## Fringe identification with a two-period mark: a five-label model

Let $x$ be the displacement of an infrared bonding mark along the sensing direction. The sensor delivers two signals with periods $P_1=$ 2000 nm and $P_2=$ 2500 nm in $x$. These are signal periods, meaning the displacement that advances the signal phase by $2\pi$. Both phases are zero at $x=0$ and increase with $x$.

Write $[u]_P$ for the remainder of $u$ in $[0,P)$, and $\mathrm{nint}(u)=\lfloor u+\tfrac12\rfloor$ for the nearest integer. With position errors $e_1$ and $e_2$, the two phases supply the readings

$$a=[x+e_1]_{P_1},\qquad b=[x+e_2]_{P_2}.$$

The finer signal is to give the position, so the correct result is $x+e_1$. What is missing from $a$ is an integer, the fringe label $n$ in $x+e_1=a+nP_1$. The task is to find $n$ from $a$ and $b$, and to determine which errors this identification tolerates.

### Reduction to five labels

Set $d=P_2-P_1=$ 500 nm. The periods are then $P_1=4d$ and $P_2=5d$. Both readings repeat when $x$ advances by a common multiple of the periods. Since 4 and 5 have no common factor, the smallest one is

$$\Lambda=20\,d=\frac{P_1P_2}{P_2-P_1}=\text{10000 nm}.$$

Positions are therefore taken modulo $\Lambda$. This range holds $\Lambda/P_1=5$ fringes of the finer signal, so the whole problem is a choice among the labels $n=0,\dots,4$, counted modulo 5.

Let $k$ be the integer in $x+e_2=b+kP_2$, and let $\varepsilon=e_1-e_2$. Subtracting the two decompositions and using $P_1=P_2-d$ gives

$$a-b=\varepsilon-nP_1+kP_2=\varepsilon+nd+(k-n)P_2 .$$

The position $x$ has dropped out. Modulo $P_2$, the difference of the readings is $nd+\varepsilon$. Without errors, it takes one of five values, spaced by $d$ on a circle of circumference $5d$:

| Label $n$ | Range of $x+e_1$ (nm) | $[a-b]_{P_2}$ for $\varepsilon=0$ (nm) |
|---|---|---|
| 0 | 0 to 2000 | 0 |
| 1 | 2000 to 4000 | 500 |
| 2 | 4000 to 6000 | 1000 |
| 3 | 6000 to 8000 | 1500 |
| 4 | 8000 to 10000 | 2000 |

### Closed solution

The decoder selects the nearest of the five values:

$$\hat n=\left[\mathrm{nint}\!\left(\frac{a-b}{d}\right)\right]_5 .$$

Dividing the expression for $a-b$ by $d$ gives $n+\varepsilon/d+5(k-n)$. The integers pass through the rounding, and the multiple of 5 disappears in the remainder. Hence

$$\hat n\equiv n+\mathrm{nint}\!\left(\frac{\varepsilon}{d}\right)\pmod 5 .$$

A change of $e_2$ by $P_2$ leaves $b$ unchanged, so $e_2$ can be chosen such that $-P_2/2\le\varepsilon<P_2/2$. The rounded term then lies between $-2$ and $2$, and it vanishes modulo 5 only when it is zero. Away from the ties $|\varepsilon|=d/2$, the label is correct if and only if

$$|e_1-e_2|<\frac{P_2-P_1}{2}=\text{250 nm}.$$

At a tie, no decoder can help. Label $n$ with $\varepsilon=+d/2$ requires $x+e_2=a+nP_1-d/2$. Label $n+1$ with the same $a$ and $\varepsilon=-d/2$ requires $x+e_2=a+(n+1)P_1+d/2$. The two values differ by $P_1+d=P_2$, so they produce the same $b$. Identical readings belong to two different labels, and no rule based on $a$ and $b$ can identify the fringe for every $|\varepsilon|\le d/2$.

Two consequences follow.

- A common error $e_1=e_2$ leaves the label correct, whatever its size, and passes in full into the position $x+e_1$.
- If all that is known is $|e_1|\le\delta$ and $|e_2|\le\delta$, the difference can reach $2\delta$. Correct identification is then guaranteed for $\delta<d/4=$ 125 nm.

### Two readings in numbers

Take $x=$ 6700 nm and $e_1=$ 300 nm, so that $x+e_1=$ 7000 nm and $a=$ 1000 nm. Two values of $e_2$ lie on opposite sides of the limit:

| Quantity | Case A | Case B |
|---|---|---|
| $e_2$ (nm) | 100 | 20 |
| $\varepsilon$ (nm) | 200 | 280 |
| $b$ (nm) | 1800 | 1720 |
| $(a-b)/d$ | -1.60 | -1.44 |
| $\hat n$ | 3 | 4 |
| $a+\hat nP_1$ (nm) | 7000 | 9000 |

Case A returns $x+e_1$. In case B the difference of the errors exceeds $d/2$, the label rises by one, and the decoded position is wrong by a full period $P_1$.

### Comparison with the general statement

For arbitrary periods $P_1<P_2$, beat-phase decoding forms a coarse position from the difference of the phases:

$$X=\Lambda\left(\frac{a}{P_1}-\frac{b}{P_2}\right)\ \text{modulo }\Lambda,\qquad \Lambda=\frac{P_1P_2}{P_2-P_1}.$$

It then selects the fringe whose position $a+nP_1$ is nearest to $X$. Before reduction modulo $\Lambda$,

$$\frac{X-a}{P_1}=\frac{P_2a-P_1b-(P_2-P_1)a}{P_1(P_2-P_1)}=\frac{a-b}{P_2-P_1}.$$

This is the quantity rounded in the five-label model, so the two decoders are the same rule. Inserting the errors, on the branch of $X$ that reduces to $x$ when they vanish, gives

$$X-(x+e_1)=\frac{P_1}{P_2-P_1}\,(e_1-e_2).$$

The nearest fringe is the correct one if this deviation is smaller in magnitude than $P_1/2$, which is again $|e_1-e_2|<(P_2-P_1)/2$. For the present mark the factor $P_1/(P_2-P_1)$ equals 4: the beat magnifies the difference of the errors fourfold, and the permitted deviation of $X$ is 1000 nm.

The position, both coarse ($X$) and decoded ($a+\hat nP_1$), is plotted against $\varepsilon=e_1-e_2$ for fixed $x=$ 6700 nm and $e_1=$ 300 nm. The coarse position changes linearly with $\varepsilon$, whereas the decoded points stay at $x+e_1$ between the limits $\pm d/2$ and lie a full period $P_1$ lower or higher beyond them. Case A falls inside the limits, case B just outside.

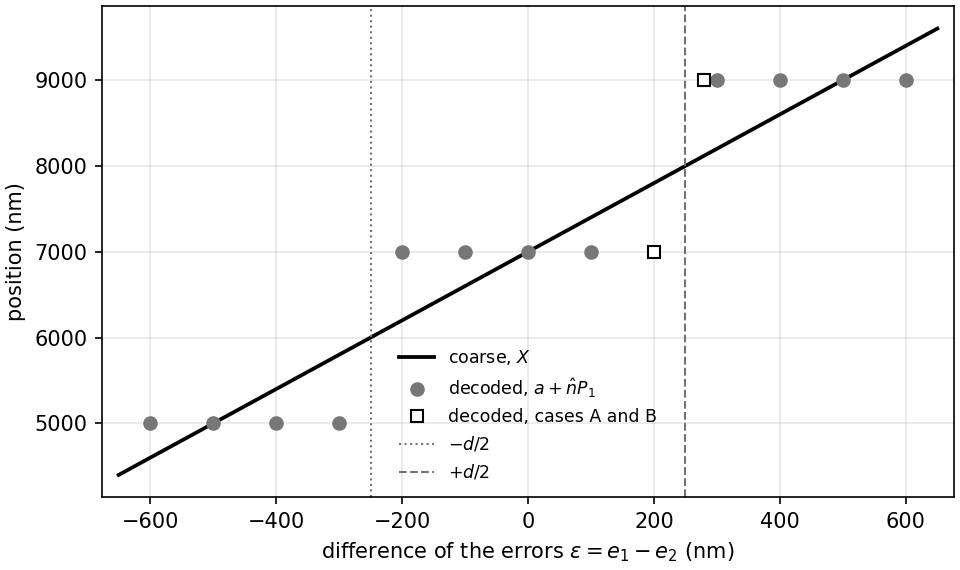

The general derivation needs the correct branch of $X$. A change of branch shifts $(X-a)/P_1$ by $\Lambda/P_1=P_2/(P_2-P_1)$. In the model this is the integer 5, which leaves the label unchanged modulo 5, so the full circle of length $\Lambda$ is usable. If the ratio is not an integer, $x$ must keep enough distance from the ends of the chosen interval of length $\Lambda$ for $X$ to remain inside it.

### Range against tolerance

Let $P_1=pg$ and $P_2=qg$, where $p<q$ are integers without a common factor. The pair of readings first repeats after $pqg$, whereas the beat phase repeats after $\Lambda=pqg/(q-p)$. The two ranges agree when $q-p=1$, as in the model.

For $q-p>1$, a decoder may use the longer range. It must then separate $q$ labels, whose error-free values $[-nP_1]_{P_2}$ fill all multiples of $g$ on a circle of circumference $qg$. Their spacing is $g$, and the tolerance on $|e_1-e_2|$ falls to $g/2$.

With periods of 2000 nm and 2800 nm, for example, $p=5$, $q=7$ and $g=$ 400 nm:

| Decoder | Range (nm) | Tolerance on $\lvert e_1-e_2\rvert$ (nm) |
|---|---|---|
| Beat phase | 7000 | 400 |
| Full pair of readings | 14000 | 200 |

The product of range and tolerance is the same in both rows:

$$\frac{pqg}{q-p}\cdot\frac{(q-p)g}{2}=pqg\cdot\frac g2=\frac{P_1P_2}{2}.$$

For fixed periods, the longer range is thus paid for by a proportionally smaller tolerance to the difference of the two position errors.